# Two limits of a silicon strain gauge

Pull on n-type silicon along [100] and pass the current the same way. The two conduction valleys on that axis rise in energy, and electrons move into the other four, where they are more mobile along the current. The resistivity falls. For weak tension and few electrons, the relative fall is proportional to tension divided by temperature, and amounts to 0.81 % per 10 MPa at 300 K.

The maps show what percentage of this simple response is missing, in a silicon-like model with round parameters that do not vary with temperature. Panel (a) assumes few electrons, panel (b) weak stress. Panel (b) also assumes a scattering time that falls as the inverse square root of the electron's energy above its valley edge.

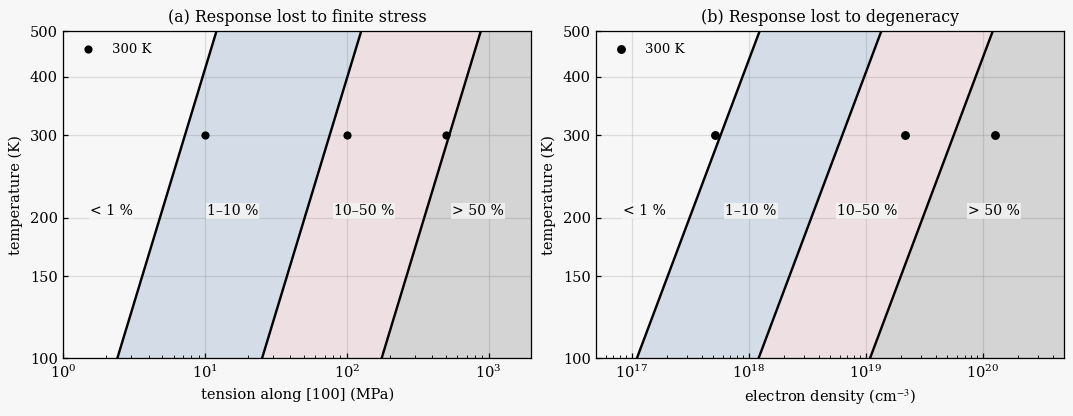

## 1. A gauge carries 10 MPa at 300 K and holds $10^{17}$ electrons per cm³. Which loss matters more?

The loss from finite stress, by nearly a factor of ten.

In both panels the 1 % and 10 % boundaries lie about a decade apart, so in this range the loss is proportional to the quantity on the horizontal axis. In (a), read the tension at which the leftmost boundary crosses 300 K. Dividing 10 MPa by that reading gives the loss in percent, about 1.4. In (b), the leftmost boundary crosses 300 K at a density roughly six times that of the gauge, so the loss is about $1\,\%/6\approx0.17\,\%$.

Both are small. The larger one removes 1.4 % of a 0.81 % change, or about one part in $10^4$ of the resistivity.

## 2. Which limit tightens faster on cooling, and does the answer to question 1 change?

Follow the leftmost boundary in each panel from the top edge to the bottom, from 500 K to 100 K. The permitted tension shrinks by a factor of 5, the permitted density by about 11. Since $5^{3/2}\approx11$, the two limits scale as $T$ and $T^{3/2}$.

The powers reveal what is being compared. In (a) it is the energy splitting of the valleys against the thermal energy $kT$, where $k$ is Boltzmann's constant. In (b) it is the number of electrons against the number of thermally accessible states. These fill a volume in wave-vector space whose radius grows as $\sqrt T$, which gives $T^{3/2}$.

For the gauge of question 1, cooling from 300 K to 100 K multiplies the stress loss by 3, to about 4 %, and the degeneracy loss by $3^{3/2}\approx5.2$, to about 0.9 %. Degeneracy catches up, but stress still dominates.

## 3. At 300 K the tension is raised from 500 MPa to 1000 MPa. How much further can the resistivity fall?

The simple law promises a fall of 41 % at 500 MPa and as much again for the second step. The rightmost dot in (a) shows how much of the first 41 % survives: its position beside the last boundary means about half, so the actual fall is close to 20 %.

The ceiling comes from emptying the two raised valleys completely. Let $K=4.5$ be the ratio of an electron's mobility across its valley axis to that along it. Without stress, one third of the electrons have the low mobility along the current; at the ceiling, none do. The resistivity ratio is then

$$\frac{\rho}{\rho_0}=\frac{2K+1}{3K}=\frac{10}{13.5}\approx0.74,$$

a fall of 26 %. The second 500 MPa can therefore add at most about 6 percentage points, where the simple law promises 41. Once the raised valleys are nearly empty, further splitting has few electrons left to move.

## 4. Can heavy doping make the gauge less sensitive to temperature, and at what price?

Yes. In (b), start where the 50 % boundary meets the bottom edge, at 100 K, and go straight up at constant density. The 10 % boundary is reached near 430 K.

With few electrons, the response per unit stress would be 4.3 times larger at 100 K than at 430 K. Here only 0.5 of it survives at the cold end and 0.9 at the warm end, so the ratio becomes

$$4.3\times\frac{0.5}{0.9}\approx2.4.$$

The price is half the response at 100 K, but only a tenth at 430 K. The loss is greatest where the simple response is strongest, and this flattens the temperature dependence. Deep in the grey region the Fermi energy above the valley edge takes over the role of $kT$. At fixed density it hardly depends on temperature.

The factor 2.4 sets a scale for the assumed scattering law. At high doping, impurity scattering cannot be neglected, and the law matters: at the rightmost dot in (b), 31 % of the response survives as drawn, but 64 % would survive if the scattering time grew as the energy to the power $3/2$. That would take the dot out of the grey region.